# The mononuclear wall in polynuclear hydrolysis

## The question and the conventions

A metal ion $\mathrm M$ in water can lose protons and join into one larger ion:

$$p\,\mathrm M+q\,\mathrm{H_2O}\rightleftharpoons \mathrm M_p(\mathrm{OH})_q+q\,\mathrm H^+ ,\qquad p\ge 2,\ q\ge 1 .$$

Charges are left out of the general formulas. For the dimethyltin ion with $p=q=2$ the equation is

$$2\,(\mathrm{CH_3})_2\mathrm{Sn}^{2+}+2\,\mathrm{H_2O}\rightleftharpoons[\{(\mathrm{CH_3})_2\mathrm{Sn}\}_2(\mathrm{OH})_2]^{2+}+2\,\mathrm H^+ .$$

Every concentration below is divided by 1 mol/L and is therefore a pure number. Write

- $m$ for free $\mathrm M$, and $d$ for the $p$-mer, counted as whole ions;
- $h$ for $\mathrm H^+$ at equilibrium, with $\mathrm{pH}=-\log_{10}h$;
- $C$ for total metal, counted as metal atoms;
- $x$ for the fraction of all metal atoms that sit in the $p$-mer.

The solution is a model of dimethyltin in dilute perchlorate. Its premises are that perchlorate does not bind the metal, that the water activity and all activity coefficients are constant, and that $\mathrm M$ and the $p$-mer are the two forms of the metal. The last premise is relaxed in the final section.

The **mononuclear wall** is the concentration $C^*$ at which $x=1/2$. The result to be derived is

$$\boxed{C^*=2\left(\frac{p\beta}{h^q}\right)^{-1/(p-1)},\qquad \frac{d\log_{10}C^*}{d\,\mathrm{pH}}=-\frac{q}{p-1}}$$

where $\beta$ is the equilibrium constant of the reaction as written.

> **Predict.** You dilute the solution and hold the pH fixed. Does the fraction of metal in the $p$-mer rise, fall or stay the same?

It falls. Forming one $p$-mer needs $p$ metal ions, while its breakup needs one $p$-mer, so dilution favours the side with more metal-bearing ions. Both derivations turn this statement into a formula.

## Derivation 1: mass action and a count of atoms

**Step 1. Collect the pH dependence.** The law of mass action, with constant activity coefficients and water activity absorbed in $\beta$, reads

$$\beta=\frac{d\,h^q}{m^p}.$$

At fixed pH the factor $h^q$ is a constant, so define

$$K=\frac{\beta}{h^q},\qquad d=K m^p .$$

**Step 2. Count metal atoms.**

> **Predict.** Total metal is $m$ plus a term for the $p$-mer. Is that term $d$ or $pd$?

Each $p$-mer carries $p$ metal atoms, so the term is $pd$:

$$C=m+pKm^p .$$

The right side rises steadily from zero with $m$. Each $C>0$ therefore belongs to one positive $m$, and $m$ grows with $C$.

**Step 3. Form the fraction.** Dividing the metal in the $p$-mer by the metal left free gives

$$\frac{x}{1-x}=\frac{pKm^p}{m}=pKm^{p-1}.$$

Because $p\ge2$, this ratio grows with $m$ and hence with $C$. The fraction $x$ passes through $1/2$ once: free $\mathrm M$ holds the majority of the metal below that point, and the $p$-mer holds it above.

**Step 4. Set the two shares equal.**

> **Predict.** At the wall $x/(1-x)=1$. What is $m$, and how is $C$ related to it?

The ratio gives $pKm^{p-1}=1$, so

$$m=(pK)^{-1/(p-1)} .$$

Free $\mathrm M$ holds half of the metal, so $C^*=2m$:

$$C^*=2(pK)^{-1/(p-1)}=2\left(\frac{p\beta}{h^q}\right)^{-1/(p-1)} .$$

**Step 5. Take the logarithm.** With $h^{-q}=10^{\,q\,\mathrm{pH}}$,

$$\log_{10}C^*=\log_{10}2-\frac{\log_{10}(p\beta)+q\,\mathrm{pH}}{p-1}.$$

This is a straight line in pH with slope $-q/(p-1)$, which completes the first derivation.

**A check on the counting.** Suppose you had set the numbers of *ions* equal, $d=m$, in place of the numbers of metal atoms. Then $Km^{p-1}=1$ and $C=(p+1)K^{-1/(p-1)}$. At that point the $p$-mer holds the fraction $p/(p+1)$ of the metal, which is $2/3$ for a dimer. The factor $p$ inside the bracket of $C^*$ is what makes the wall a statement about atoms.

## Derivation 2: the minimum of a free energy

This route starts from chemical potentials. It does not take the law of mass action as given.

**Step 1. State the potentials.** In an ideal-dilute solution with constant activity coefficients absorbed in the standard terms,

$$\mu_i=\mu_i^\circ+RT\ln c_i$$

for $\mathrm M$, the $p$-mer ($\mathrm P$) and $\mathrm H^+$. Water has the constant potential $\mu_w$. The solution has a fixed volume and is in contact with a large reservoir that fixes temperature, pressure, $\mu_w$ and $\mu_{\mathrm H}$. Perchlorate ions cross with the protons to keep both sides neutral. Their potential is the same on both sides, so their transfer adds no net free energy.

**Step 2. Write the free energy as a function of $x$.** At fixed total metal $C$ the two concentrations are

$$m=C(1-x),\qquad d=\frac{Cx}{p}.$$

Forming one $p$-mer takes $q$ water molecules from the reservoir and gives $q$ protons to it. The part of the free energy per volume that depends on $x$ is therefore

$$\mathcal G(x)=m\left(\mu_{\mathrm M}^\circ+RT\ln m-RT\right)+d\left(\mu_{\mathrm P}^\circ+RT\ln d-RT+q\mu_{\mathrm H}-q\mu_w\right).$$

The terms $-RT$ ensure that the derivative of each solute part with respect to its own concentration is the chemical potential of Step 1.

**Step 3. Differentiate.**

> **Predict.** When $x$ grows by $dx$, $m$ changes by $-C\,dx$ and $d$ by $(C/p)\,dx$. Which combination of potentials must appear in $d\mathcal G/dx$?

The reaction's own combination appears:

$$\frac{d\mathcal G}{dx}=\frac Cp\left(\mu_{\mathrm P}+q\mu_{\mathrm H}-p\mu_{\mathrm M}-q\mu_w\right).$$

Define the standard reaction free energy and the number $\beta$ by

$$\Delta G^\circ=\mu_{\mathrm P}^\circ+q\mu_{\mathrm H}^\circ-p\mu_{\mathrm M}^\circ-q\mu_w=-RT\ln\beta .$$

Inserting the logarithmic potentials gives, again with $K=\beta/h^q$,

$$\frac{d\mathcal G}{dx}=\frac{CRT}{p}\left[\ln\frac{Cx}{p}-p\ln\big(C(1-x)\big)-\ln K\right].$$

**Step 4. Show that there is one minimum.** A second differentiation gives

$$\frac{d^2\mathcal G}{dx^2}=\frac{CRT}{p}\left[\frac1x+\frac p{1-x}\right]>0\qquad(0<x<1).$$

The first derivative tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to1$. The curve thus has one stationary point, and this point is its minimum.

**Step 5. Probe the curve at the halfway point.** You do not need to solve for the minimum at every $C$. It is enough to ask on which side of $x=1/2$ it lies.

> **Predict.** If $d\mathcal G/dx$ is negative at $x=1/2$, does the equilibrium solution hold more or less than half of its metal in the $p$-mer?

More: the curve still falls there, so its minimum lies at larger $x$. Setting $x=1/2$ gives

$$\left.\frac{d\mathcal G}{dx}\right|_{1/2}=-\frac{CRT}{p}\left[(p-1)\ln\frac C2+\ln(pK)\right].$$

The bracket vanishes when $(C/2)^{p-1}=1/(pK)$. This fixes the wall:

$$C^*=2(pK)^{-1/(p-1)} .$$

In terms of $C^*$ the slope of the free-energy curve is

$$\left.\frac{d\mathcal G}{dx}\right|_{1/2}=-\frac{(p-1)CRT}{p}\,\ln\frac C{C^*}.$$

It is negative for $C>C^*$ and positive for $C<C^*$. The $p$-mer therefore holds the majority above the wall and free $\mathrm M$ holds it below.

**Step 6. Follow the wall as the pH changes.** Equilibrium requires $p\mu_{\mathrm M}+q\mu_w=\mu_{\mathrm P}+q\mu_{\mathrm H}$ at each point of the wall. Move a small distance along it. The composition stays at $x=1/2$, so $m$ and $d$ are both proportional to $C^*$, and

$$d\mu_{\mathrm M}=d\mu_{\mathrm P}=RT\,d\ln C^*,\qquad d\mu_{\mathrm H}=RT\,d\ln h,\qquad d\mu_w=0 .$$

The equilibrium condition becomes

$$p\,d\ln C^*=d\ln C^*+q\,d\ln h\quad\Longrightarrow\quad\frac{d\ln C^*}{d\ln h}=\frac q{p-1}.$$

Since $d\,\mathrm{pH}=-d\log_{10}h$, the slope against pH is $-q/(p-1)$. The numerator counts the protons released, and the denominator counts the net loss of metal-bearing ions. This completes the second derivation.

## What each route assumes

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Starting law | mass action with a constant $\beta$ | logarithmic chemical potentials and a free-energy minimum |
| Role of $\beta$ | a given equilibrium constant | defined by $\Delta G^\circ=-RT\ln\beta$ |
| Role of pH | $h$ is the equilibrium value | $\mu_{\mathrm H}$ is fixed by a reservoir |
| Why there is one wall | $x$ grows steadily with $C$ | the slope of $\mathcal G$ at $x=1/2$ changes sign at only one $C$ |

Both routes share the premises of constant activity coefficients, constant water activity, $p\ge2$ and two forms of the metal.

The two meanings of $\beta$ agree. Setting $d\mathcal G/dx=0$ in Step 3 of the second route gives $d/m^p=K$, which is the mass-action law of the first.

The reservoir does not restrict the result to buffered solutions. In a closed solution at fixed temperature and pressure, equilibrium requires the same balance of chemical potentials. The formula holds there too, provided that $h$ is the value reached after the reaction has released its protons.

> **Predict.** Put $p=1$ into the ratio of Derivation 1, Step 3. What happens to the wall?

The ratio becomes $x/(1-x)=K$, which does not contain $C$. Dilution at fixed pH then leaves the fraction unchanged, and no wall in concentration exists. This is why $p\ge2$ is a premise.

## The dimethyltin dimer as a worked model

For $p=q=2$ the general formula reduces to

$$C^*=\frac1K=\frac{h^2}\beta ,\qquad \frac{d\log_{10}C^*}{d\,\mathrm{pH}}=-2 .$$

The mass balance $C=m+2Km^2$ is a quadratic equation. With $y=C/C^*=KC$, its positive root is $m=C\left(\sqrt{1+8y}-1\right)/(4y)$, and the fraction of tin in the dimer is

$$x=1-\frac mC=1-\frac{\sqrt{1+8y}-1}{4y}.$$

At $y=1$ the square root is 3 and $x=1/2$, as required.

Take an assumed constant $\beta=$ 10⁻⁵ and a solution with total tin of 0.002 mol/L. All numbers that follow belong to this model.

> **Predict.** The pH rises from 3.5 to 4.0. By what factor does the wall move?

The rise is half a pH unit and the slope is $-2$, so $\log_{10}C^*$ falls by 1 and the wall drops by a factor of ten.

| pH | $K$ | $C^*$ (mol/L) | $x$ in the model solution |
|---|---|---|---|
| 3.5 | 100 | 0.0100 | 0.234 |
| 4.0 | 1000 | 0.00100 | 0.610 |

The solution starts below the wall and ends above it. Its total tin has not changed: the wall has moved past it.

## How sharp is the wall?

> **Predict.** Is the change from free ion to dimer complete within one decade of concentration on each side of the wall?

The formula for $x(y)$ answers this for the dimer:

| $C/C^*$ | fraction of tin in the dimer |
|---|---|
| 1/10 | 0.146 |
| 1 | 0.500 |
| 10 | 0.800 |

The change is not complete: at both ends of this range, more than a tenth of the tin is still in the minority form. The wall is a halfway mark within a gradual change.

For general $p$, put $m=(1-x)C$ and $pK=(2/C^*)^{p-1}$ into the ratio of Derivation 1. This gives

$$\frac{x}{(1-x)^p}=\left(\frac{2C}{C^*}\right)^{p-1}.$$

Taking logarithms and differentiating at fixed pH,

$$\left(\frac1x+\frac p{1-x}\right)dx=(p-1)\,d\ln C,\qquad \left.\frac{dx}{d\ln C}\right|_{x=1/2}=\frac{p-1}{2(p+1)} .$$

> **Predict.** A wall has slope $-2$ against pH. Does this prove that the product is the dimer with $p=q=2$?

It does not. A trimer with $p=3$ and $q=$ 4 also gives $-q/(p-1)=-2$. The sharpness separates the two: $dx/d\ln C$ at the wall is $1/6$ for the dimer and $1/4$ for the trimer. The slope of the wall fixes the ratio $q/(p-1)$, and the sharpness at fixed pH fixes $p$.

## Relaxing the two-form premise

Now admit a second mononuclear ion, formed by

$$\mathrm M+\mathrm{H_2O}\rightleftharpoons\mathrm{MOH}+\mathrm H^+,\qquad \beta_1=\frac{[\mathrm{MOH}]\,h}{m}.$$

The mononuclear metal is then $\alpha m$, with $\alpha=1+\beta_1/h$. The wall is the point where the $p$-mer holds half of the metal and the two mononuclear ions together hold the other half.

> **Predict.** Does the new ion raise or lower the wall?

The condition $\alpha m=pKm^p$ gives $m=(\alpha/pK)^{1/(p-1)}$. Total metal is twice $\alpha m$:

$$C^*=2\,\alpha^{p/(p-1)}\left(\frac{p\beta}{h^q}\right)^{-1/(p-1)} .$$

Since $\alpha>1$, the wall rises. Let $\nu=(\beta_1/h)/\alpha$ be the share of $\mathrm{MOH}$ in the mononuclear metal. Because $d\log_{10}\alpha/d\,\mathrm{pH}=\nu$, the slope becomes

$$\frac{d\log_{10}C^*}{d\,\mathrm{pH}}=-\frac{q-p\nu}{p-1}.$$

For $p=q=2$ these formulas simplify to

$$C^*=\frac{(h+\beta_1)^2}{\beta},\qquad \frac{d\log_{10}C^*}{d\,\mathrm{pH}}=-2(1-\nu).$$

The wall no longer falls without limit. As $h\to0$ it levels off at $\beta_1^2/\beta$, and it lies above this floor at every finite pH.

With an assumed $\beta_1=$ 10⁻³ and the same assumed $\beta$, the wall at pH 3.5 lies at 0.173 mol/L in place of 0.0100 mol/L, and its local slope is −0.481. The floor is 0.100 mol/L. The model solution with 0.002 mol/L of tin lies below that floor, so in this extended model no pH brings half of its tin into the dimer.

The wall concentration $C^*$ for the dimer is plotted against pH with and without $\mathrm{MOH}$, at fixed $\beta=$ 10⁻⁵ and $\beta_1=$ 10⁻³. The two curves draw together towards low pH. As the pH rises, the two-form line keeps falling and crosses the total tin of the model solution, 0.002 mol/L, while the extended curve levels off towards its floor and stays above that concentration.

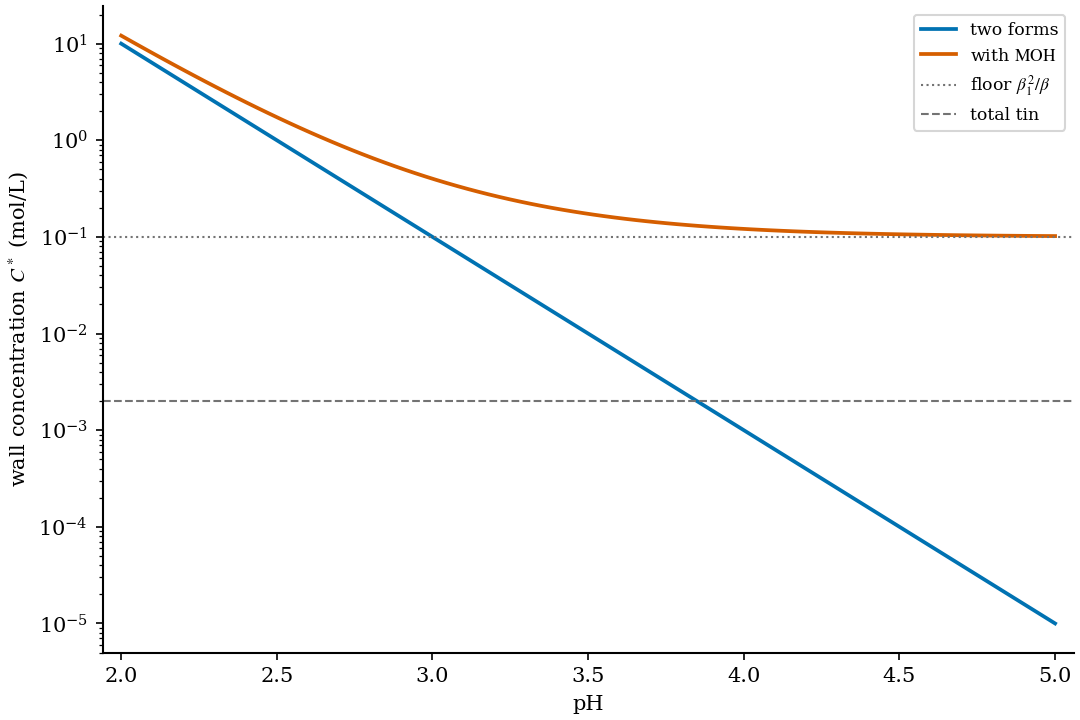

The straight line of slope $-q/(p-1)$ thus rests on the condition $\beta_1/h\to0$, in which $\alpha\to1$ and $\nu\to0$. When $\beta_1/h$ is not small, the factor $\alpha^{p/(p-1)}$ gives the correction, and the wall separates the $p$-mer from the whole group of mononuclear ions.